**The result under comment.** A wafer of radius $R$ carries a seed film of sheet resistance $R_s$, contacted around its whole rim. A perforated insulating plate stands between anode and wafer. It has thickness $d$, open fraction $\varepsilon$ and holes of radius $a$, filled with electrolyte of conductivity $\kappa$. The plate contributes the area resistance

$$\rho_p=\frac{d+\pi a/2}{\kappa\,\varepsilon}.$$

To hold the edge-minus-centre current fraction at $\delta\ll1$, the total area resistance between anode and seed must be

$$\rho=\frac{R_sR^2}{4\delta},$$

and the ohmic voltage is then the seed drop divided by $\delta$. The comments below examine the assumption behind the factor $1/4$: that the seed collects current uniformly.

**Comment 1: what is held fixed.** Let $j(r)$ be the current density entering the wafer, counted positive, and $\bar j$ its area mean, set by the power supply. The fraction is defined as

$$\delta=\frac{j(R)-j(0)}{\bar j}.$$

The premises are these:

- The anode side is an equipotential.
- Current crosses the plate and the electrolyte layers along the wafer normal.
- The voltage across the metal–electrolyte interface is the same at all radii, so it cancels from differences.
- $R_s$ and $\rho$ do not depend on position, and the seed is considered at one instant.

The total $\rho=\rho_p+\rho_0$ includes the area resistance $\rho_0$ of the electrolyte layers outside the plate.

**Comment 2: where $\pi a/2$ comes from.** Inside a hole, uniform flow gives the resistance $d/(\kappa\pi a^2)$. Each mouth is treated as an equipotential disc in an insulating plane, feeding a half-space. A disc passing current $I$ has the current density $I/(2\pi a\sqrt{a^2-r^2})$. Adding the point-source potentials $dI/(2\pi\kappa r)$ at its centre gives

$$\frac{I}{2\pi\kappa a}\int_0^a\frac{dr}{\sqrt{a^2-r^2}}=\frac{I}{4\kappa a}.$$

Two mouths therefore add $1/(2\kappa a)$. Joining the tube and the two mouths in series, with no interaction between neighbouring holes, is a premise of the plate formula. One hole serves the plate area $\pi a^2/\varepsilon$, and multiplying by this area gives

$$\frac{\pi a^2}{\varepsilon}\left(\frac{d}{\kappa\pi a^2}+\frac{1}{2\kappa a}\right)=\frac{d+\pi a/2}{\kappa\varepsilon}.$$

**Comment 3: where uniform collection enters.** The current collected inside radius $r$ must cross the circle of circumference $2\pi r$ on its way to the rim. If the wafer collects uniformly, that current is $\pi r^2\bar j$. The centre-to-edge drop in the seed is then

$$U_0=\int_0^R R_s\,\frac{\pi r^2\bar j}{2\pi r}\,dr=\frac{R_s\bar jR^2}{4}.$$

This drop is missing from the voltage that drives current at the centre. Ohm's law across $\rho$ gives $j(R)-j(0)=U_0/\rho$. With the abbreviation

$$s=\frac{U_0}{\rho\bar j}=\frac{R_sR^2}{4\rho},$$

the leading result is $\delta=s$. The step contains a tension: a uniform current was used to calculate a non-uniformity. The replacement of the collected current by $\pi r^2\bar j$ is the assumption to be dropped.

**Comment 4: the first correction, by a second pass.** Put $y=r^2/R^2$, which is the fraction of wafer area inside $r$. The first pass gives a seed drop $U_0y$ between the centre and $r$, so $j$ rises from the centre by $\bar js\,y$. The area mean of $y$ is $1/2$. Keeping the mean current fixed therefore gives

$$j=\bar j\left[1+s\left(y-\tfrac12\right)\right]+O(s^2).$$

Now collect this current instead of the uniform one. The fraction of the total current collected inside $y$ is

$$G(y)=\int_0^y\left[1+s\left(y'-\tfrac12\right)\right]dy'=y\left[1-\frac{s}{2}(1-y)\right].$$

Since $dr/r=dy/(2y)$, the seed drop is

$$U=U_0\int_0^1\frac{G(y)}{y}\,dy=U_0\left(1-\frac{s}{4}\right).$$

The interior collects less than its area share, so the seed carries less current on the way to the rim and its drop shrinks. Dividing by $\rho\bar j$ gives

$$\delta=s-\frac{s^2}{4}+O(s^3).$$

Solving for $s$ gives $s=\delta+\delta^2/4+O(\delta^3)$, and the required resistance becomes

$$\boxed{\rho=\frac{R_sR^2}{4\delta}\left[1-\frac{\delta}{4}+O(\delta^2)\right]}$$

With this definition of $\delta$, the leading formula asks for slightly more resistance than the target needs.

**Comment 5: the size for a 300 mm wafer.** The wafer diameter is 300 mm, the seed is 15 nm thick and the target is $\delta$ = 5 percent. The cobalt seed is represented by a uniform model film with an assumed resistivity of 0.3 Ω µm. Its sheet resistance is 20 Ω per square. The results below belong to this model.

The leading formula requires 2.2500 Ω m². The correction lowers this by 1.25 percent, to 2.2219 Ω m². The relative correction is $\delta/4$, so the assumed resistivity affects the resistance in Ω m² but not this percentage.

If the plate is built to the leading formula, the fraction comes out at 4.938 percent instead of 5 percent.

To translate the difference into plate geometry, take an assumed conductivity of 0.1 S/m, an assumed plate thickness of 5 mm, an assumed hole radius of 0.1 mm and electrolyte layers outside the plate with an assumed total thickness of 5 mm. These layers contribute $\rho_0$ = 0.0500 Ω m². The plate supplies the rest, so

$$\varepsilon=\frac{d+\pi a/2}{\kappa(\rho-\rho_0)}.$$

The open fraction moves from 2.344 percent with the leading formula to 2.374 percent with the correction. With one hole per square cell, the hole spacing is 1.15 mm, more than ten hole radii.

**Comment 6: a check without expansion.** Current conservation in the seed and Ohm's law across $\rho$ combine to

$$\frac1r\frac{d}{dr}\left(r\frac{dj}{dr}\right)=\frac{R_s}{\rho}\,j.$$

The solution that is regular at the centre is $j(r)=j(0)\,I_0(2\sqrt{sy})$, where $I_0$ and $I_1$ are modified Bessel functions. Its area mean is $\bar j=j(0)\,I_1(2\sqrt s)/\sqrt s$, hence

$$\delta=\frac{\sqrt s\,\left[I_0(2\sqrt s)-1\right]}{I_1(2\sqrt s)}.$$

Inserting $I_0(2\sqrt s)=1+s+s^2/4+\dots$ and $I_1(2\sqrt s)/\sqrt s=1+s/2+\dots$ reproduces $s-s^2/4$. Solving the closed form numerically for the target gives $\rho$ = 2.2219 Ω m². The error left in the corrected formula is less than a hundredth of the error in the leading one.

**Comment 7: which voltage is "seed drop divided by $\delta$".** Ohm's law at edge and centre gives the actual seed drop as $U=\rho[j(R)-j(0)]=\rho\bar j\delta$. Therefore

$$\rho\bar j=\frac{U}{\delta}$$

holds for any $\delta$ under the premises of Comment 1, provided that $U$ is the actual drop and the voltage is the area mean across $\rho$. The assumption enters when $U$ is replaced by $U_0$.

The supply is connected to the rim, however, so it must provide the ohmic voltage $V=\rho j(R)$. From Comment 4, $j(R)=\bar j(1+s/2)$ to first order. Combining this with the corrected resistance gives

$$V=\frac{U_0}{\delta}\left(1-\frac{\delta}{4}\right)\left(1+\frac{\delta}{2}\right)+\dots=\frac{U_0}{\delta}\left[1+\frac{\delta}{4}+O(\delta^2)\right].$$

The required resistance falls by the fraction $\delta/4$, while the voltage at the rim contact exceeds the leading estimate by the same fraction.

For an assumed mean current density of 10 A/m², $U_0$ is 1.125 V and the leading voltage cost is 22.50 V. The closed solution gives 22.22 V for the mean across $\rho$ and 22.78 V at the rim. The interface voltage comes on top of these ohmic values.

**Comment 8: the sign depends on the denominator.** A uniformity target can be referred to a different current density. Let $q=j(R)/j(0)=I_0(2\sqrt s)=1+s+s^2/4+\dots$. Expanding each definition in $s$ and solving for $\rho$ gives the following requirements when each fraction is set to 5 percent.

| Fraction set equal to $\delta$ | Expansion in $s$ | Required $\rho$ to first correction | First correction, Ω m² | Closed form, Ω m² |
|---|---|---|---|---|
| Difference over mean | $s-s^2/4$ | $\frac{R_sR^2}{4\delta}(1-\frac{\delta}{4})$ | 2.222 | 2.222 |
| Difference over centre, $q-1$ | $s+s^2/4$ | $\frac{R_sR^2}{4\delta}(1+\frac{\delta}{4})$ | 2.278 | 2.278 |
| Difference over edge, $1-1/q$ | $s-3s^2/4$ | $\frac{R_sR^2}{4\delta}(1-\frac{3\delta}{4})$ | 2.166 | 2.165 |
| Difference over sum, $(q-1)/(q+1)$ | $s/2-s^2/8$ | $\frac{R_sR^2}{8\delta}(1-\frac{\delta}{2})$ | 1.097 | 1.096 |

The first three definitions share the leading term and differ in the correction, including its sign. The fourth is a half-range, and it halves the leading requirement. The definition of the target must therefore be fixed before the correction has a meaning.

**Comment 9: the plate makes its own design formula work.** Remove the plate from the model and keep the electrolyte layers. The total falls to $\rho_0$, and $s$ becomes 2.25. The uniform-collection formula then predicts an edge-minus-centre fraction of 225 percent, whereas the closed form gives 147 percent. The first correction alone gives 98.4 percent, which overshoots in the other direction. With the plate in place, $s$ is 0.0506 and the second pass suffices to the accuracy shown in Comment 6. The added resistance that evens out the current also makes the collected current close to $\pi r^2\bar j$, the input from which that resistance was calculated.

The plot below shows $\delta$, referred to the mean current density, against $s$ for the closed form, uniform collection and the first correction; the vertical lines mark the model wafer of Comment 5 with the plate, at $s$ = 0.0506, and without it, at $s$ = 2.25. The three curves nearly coincide at the first line. At the second they are far apart, with the closed form between the two approximations.

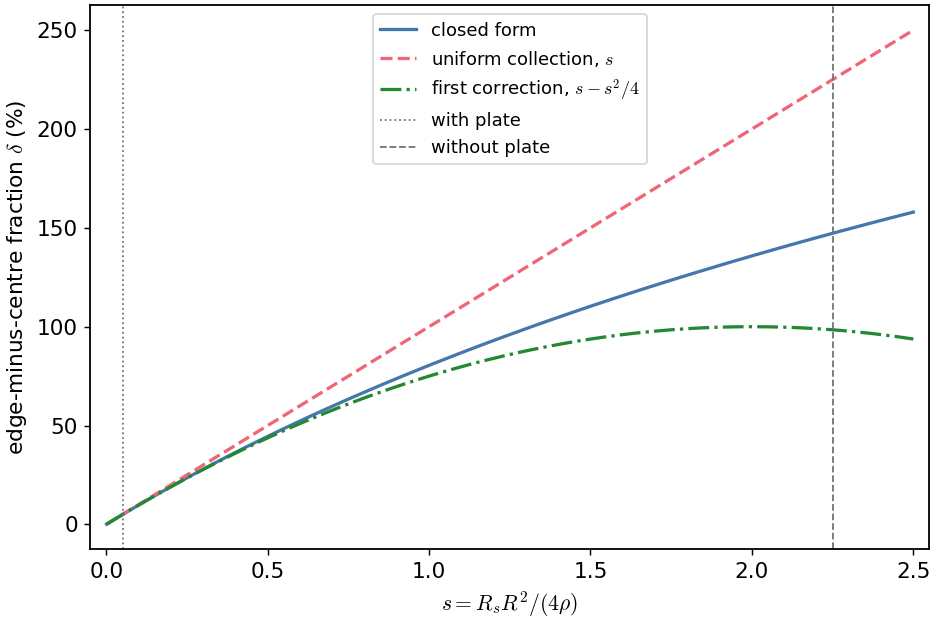

